HESSIAN INDEX OF EXCITED MCSCF STATES, AND ROOT FLIPPING

Conventions

Wave functions are real. The index of a symmetric matrix is the number of its negative eigenvalues. Roots are numbered from below, starting at 1.

E_k: eigenvalues of the Hamiltonian H in the full space spanned by the orbital basis.
μ_k: roots of the CI matrix in a chosen set of configurations, for given orbitals.
G: Hessian of the energy at a stationary point, with redundant parameters removed. Its blocks are G_cc (CI), G_oo (orbitals) and G_co = G_ocᵀ.
m: the number of the CI root that the state occupies in its own orbitals.

At a stationary point an invertible change of parameters turns G into JᵀGJ with J invertible. By Sylvester's law of inertia the index stays the same.

PROBLEM 1. The full CI limit

Find the Hessian at the nth full CI state and its index, for a nondegenerate E_n. What does the result say about G_cc in a truncated CI?

Solution

Every state near |n⟩ can be written, up to normalisation, as |n⟩ + Σ x_k|k⟩ with k ≠ n. Its energy is

E(x) = (E_n + Σ x_k² E_k) / (1 + Σ x_k²) = E_n + Σ x_k² (E_k − E_n) + O(x⁴).

The Hessian is therefore diagonal, with eigenvalues 2(E_k − E_n). The n − 1 states below E_n give n − 1 negative eigenvalues. Orbital rotations within the basis map the full space onto itself, so they are redundant and add nothing. The nth state is a saddle point of index n − 1, unless it is the lowest state (a minimum) or the highest (a maximum).

This count is carried over as a convention: a proper nth MCSCF state is a stationary point whose full Hessian has index n − 1.

With the orbitals held fixed, the same algebra applies to the CI matrix. In orthonormal CI parameters G_cc has the eigenvalues 2(μ_k − μ_m), so for a nondegenerate root

index(G_cc) = m − 1.

PROBLEM 2. Splitting the index

Let G_cc be invertible. Express index(G) through a CI part and an orbital part.

Solution

Follow each orbital displacement o by the CI response c = −G_cc⁻¹ G_co o. In block form this is the invertible matrix

L = [ 1  −G_cc⁻¹G_co ; 0  1 ].

Multiplying out gives

LᵀGL = [ G_cc  0 ; 0  S ],  S = G_oo − G_oc G_cc⁻¹ G_co.

Sylvester's law then yields

index(G) = index(G_cc) + index(S) = (m − 1) + index(S).

For a proper nth state the left side is n − 1, so

index(S) = n − m.

The state may thus be a lower CI root, m < n, in its own orbitals. The missing negative directions then sit in S. The block G_oo alone doesn't decide the matter, because the CI response changes it to S.

PROBLEM 3. What minimising a root does

Let μ_m(κ) be the mth CI root as a function of the orbital parameters κ, nondegenerate near the point considered. Show that its curvature is S. Compare "minimise root n over the orbitals" with "find a proper nth state".

Solution

Let c(κ) be the CI parameters that keep the energy stationary, so that μ_m(κ) = E(κ, c(κ)). Since ∂E/∂c = 0 along this path, the first derivative of μ_m is ∂E/∂κ. Differentiating again gives

d²μ_m/dκ² = G_oo + G_oc (dc/dκ).

Differentiating ∂E/∂c = 0 gives G_co + G_cc (dc/dκ) = 0. Inserting dc/dκ leaves exactly S.

A minimum of root n with positive definite curvature has m = n and index(S) = 0. Its full index is n − 1, so it is a proper nth state. The converse fails: a proper nth state with m < n is a stationary point of root m, with n − m downward orbital directions. Root n is then a different CI vector in the same orbitals. Minimising root n is a sufficient condition under these premises, and not a necessary one.

Root flipping means that m changes while one state is followed. The next problems build a case in which this can be solved in closed form.

PROBLEM 4. One state, two sets of orbitals

Take two electrons in orbitals g₁, g₂ (the model's 1σg and 2σg) and u (its 1σu). The singlet configurations of the required symmetry are

A = g₁²,  B = g₁g₂,  C = g₂²,  D = u².

The model Hamiltonian has diagonal energies ε_A, ε_B, ε_C, ε_D and two nonzero couplings, ⟨A|H|D⟩ = V and ⟨B|H|D⟩ = w. Premises: ε_A < ε_B, and ε_C lies above the second state. The MCSCF function uses three configurations A′, B′, D built from rotated orbitals

g₁′ = c g₁ + s g₂,  g₂′ = −s g₁ + c g₂,  c = cos θ, s = sin θ.

Which angles θ represent the exact second state?

Solution

Configuration C is uncoupled. For the block of A, B and D,

det(H − E) = (ε_A − E)(ε_B − E)(ε_D − E) − w²(ε_A − E) − V²(ε_B − E).

At E = ε_A this is −V²(ε_B − ε_A) < 0, and at E = ε_B it is w²(ε_B − ε_A) > 0. It also equals (E₁ − E)(E₂ − E)(E₃ − E), where E₁, E₂, E₃ are the block's eigenvalues. The lowest eigenvalue doesn't exceed any diagonal element, and the highest isn't below any. These facts fix the order

E₁ < ε_A < E₂ < ε_B < E₃.

With ε_C > E₂, the second eigenvalue of the block is the second of the full space. Write its normalised vector as v = aA + bB + dD. The rows for A and B give

a = V d/(E₂ − ε_A),  b = −w d/(ε_B − E₂).

Neither a nor b vanishes. The omitted configuration is

C′ = s²A − √2 sc B + c²C.

The three retained configurations can represent v if ⟨C′|v⟩ = s(sa − √2 cb) = 0. There are two solutions:

Set I: θ = 0.
Set II: tan θ = √2 b/a = −√2 (w/V)(E₂ − ε_A)/(ε_B − E₂).

Projecting v on A′ = c²A + √2 sc B + s²C and on B′ = −√2 sc A + (c² − s²)B + √2 sc C gives the coefficients (a, b, d) in set I and (a, −b, d) in set II. The energy is the same and the weights of the configurations are the same. The orbitals differ.

PROBLEM 5. The root number in each set

Find index(G), S and m for both sets.

Solution

The MCSCF function has two CI parameters and one angle. Differentiating the rotated configurations gives

dA′/dθ = √2 B′,  dB′/dθ = √2 (C′ − A′).

An orbital step therefore moves v along C′ by √2 b′, where b′ = ±b is the coefficient of B′, plus a part inside the CI space. Since b ≠ 0, the three parameters reach all three directions orthogonal to v. Because v is an exact eigenvector, the second-order energy is fixed by the first-order displacement z, and the Hessian form is 2 zᵀ(H − E₂)z. Problem 1 then gives, for both sets,

index(G) = 1.

For S, let the CI part of z respond. Stationarity requires (H − E₂)z = λu, where u is the vector of C′. With u_k = ⟨k|u⟩ define

Q = Σ_(k≠2) u_k² / (E_k − E₂).

Taking the overlap of z with u gives √2 b′ = λQ. The value of the form is 2λ√2 b′, so for Q ≠ 0

S = 4b²/Q.

The sum needs no eigenvectors. Since u is orthogonal to v, Q = uᵀx for any x that solves (H − E₂)x = u. Multiples of v may be added to x, so its D component can be set to zero. The rows for A, B and C then give x at once, and

Q = −s⁴/(E₂ − ε_A) + 2s²c²/(ε_B − E₂) + c⁴/(ε_C − E₂).

The row for D reads V x_A + w x_B = 0 and is satisfied by both sets.

Set I has Q = 1/(ε_C − E₂) > 0. Hence S > 0, and Problem 2 gives m = 2.

Set II can have either sign:
Q > 0: S > 0 and m = 2.
Q < 0: S < 0 and m = 1.

At Q = 0 the vector z has no component along u. It lies in the CI space and is a second CI eigenvector with root E₂. Two CI roots cross there, G_cc is singular and S is undefined. The full Hessian still has index 1 and no zero eigenvalue.

PROBLEM 6. The E,F double-minimum state of H₂

Model the E,F state as the second state of Problem 4. Let 1σg2σg carry the inner well and 1σu² the outer one:

ε_B = k(R − R_B)²,  ε_D = k(R − R_D)².

All parameters are assumed: R_B = 1.0 Å, R_D = 2.3 Å, k = 2 eV/Å², ε_A = −10 eV, ε_C = 8 eV, V = 1 eV and w = 0.4 eV. The results belong to this model. Find the root number of the state at both minima, and the distance at which it flips.

Solution

Step 1, the curve. Put q = (ε_A + ε_B + ε_D)/3 and

6p² = (ε_A − q)² + (ε_B − q)² + (ε_D − q)² + 2V² + 2w²,
2p³r = (ε_A − q)(ε_B − q)(ε_D − q) − w²(ε_A − q) − V²(ε_B − q).

The middle eigenvalue of the block is

E₂ = q + 2p cos[(arccos r + 4π)/3].

Setting dE₂/dR = 0 gives an inner minimum (E) at 1.02 Å and an outer minimum (F) at 2.28 Å, with a maximum between them at 1.67 Å. The barrier seen from the inner minimum is 0.539 eV.

Step 2, the two sets. In set I the state is root 2 at both minima, with S > 0. Set II gives:

Quantity | E minimum | F minimum
E₂ (eV) | −0.0460 | 0.0507
θ (degrees) | −89.5 | −60.4
CI root 1 (eV) | −0.0460 | −2.25
CI root 2 (eV) | 3.34 | 0.0507
S (eV/rad²) | −40.5 | 0.925
m | 1 | 2
index(G) | 1 | 1

At the E minimum the second state is the lowest CI root in its own orbitals. Its one negative direction is an orbital direction, S < 0. At the F minimum the negative direction lies in G_cc.

Step 3, the flip. In set II, Q changes sign at R = 1.96 Å, between the two minima. There CI roots 1 and 2 are both equal to E₂ = 0.228 eV. The state itself passes through with index(G) = 1. A calculation that follows set II from E to F must change from root 1 to root 2 at this distance. If it keeps the root number, it changes the state.

The curve of the second state runs smoothly through the flip, while another CI root cuts it from above. Plotted against R are E₂ and the lower of the two other CI roots in the orbitals of set II, with V = 1 eV, w = 0.4 eV and the remaining parameters as assumed above. To the left of the crossing E₂ is root 1, and to the right it is root 2.

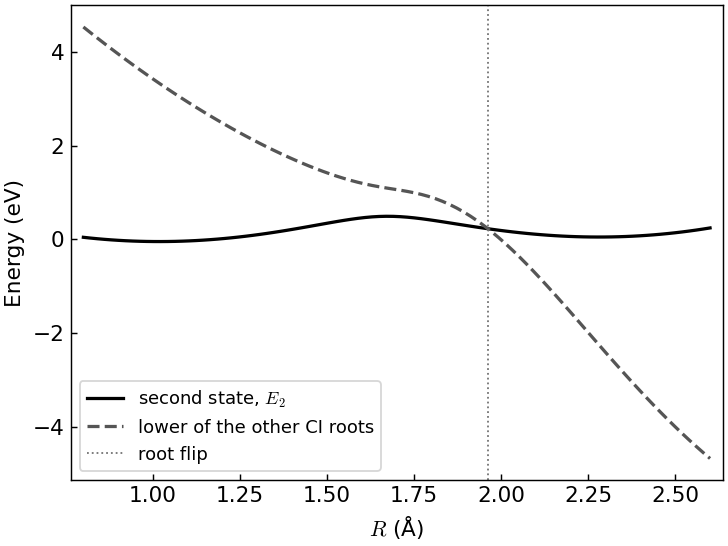

Step 4, minimising a root at the E minimum. The CI matrix is the Hamiltonian restricted to three of four dimensions, so Cauchy's interlacing theorem gives, at every θ,

μ₁(θ) ≤ E₂ ≤ μ₂(θ).

Root 2 reaches its lower bound E₂ in set I, so its global minimum over the orbitals has the right energy. In set II root 2 lies 3.38 eV above E₂, so that minimisation doesn't end in set II. Minimising root 1 doesn't end there either: set II is a local maximum of root 1, since S < 0. Yet set II is a stationary point with full index 1 and describes the same second state.

Conclusion

The nth full CI state has Hessian eigenvalues 2(E_k − E_n) and index n − 1. For an MCSCF state with invertible G_cc,

index(G) = index(G_cc) + index(G_oo − G_oc G_cc⁻¹ G_co).

A proper nth state is identified by the full index. In the E,F model that index stays at 1 from one minimum to the other, while the root number in set II flips from 1 to 2.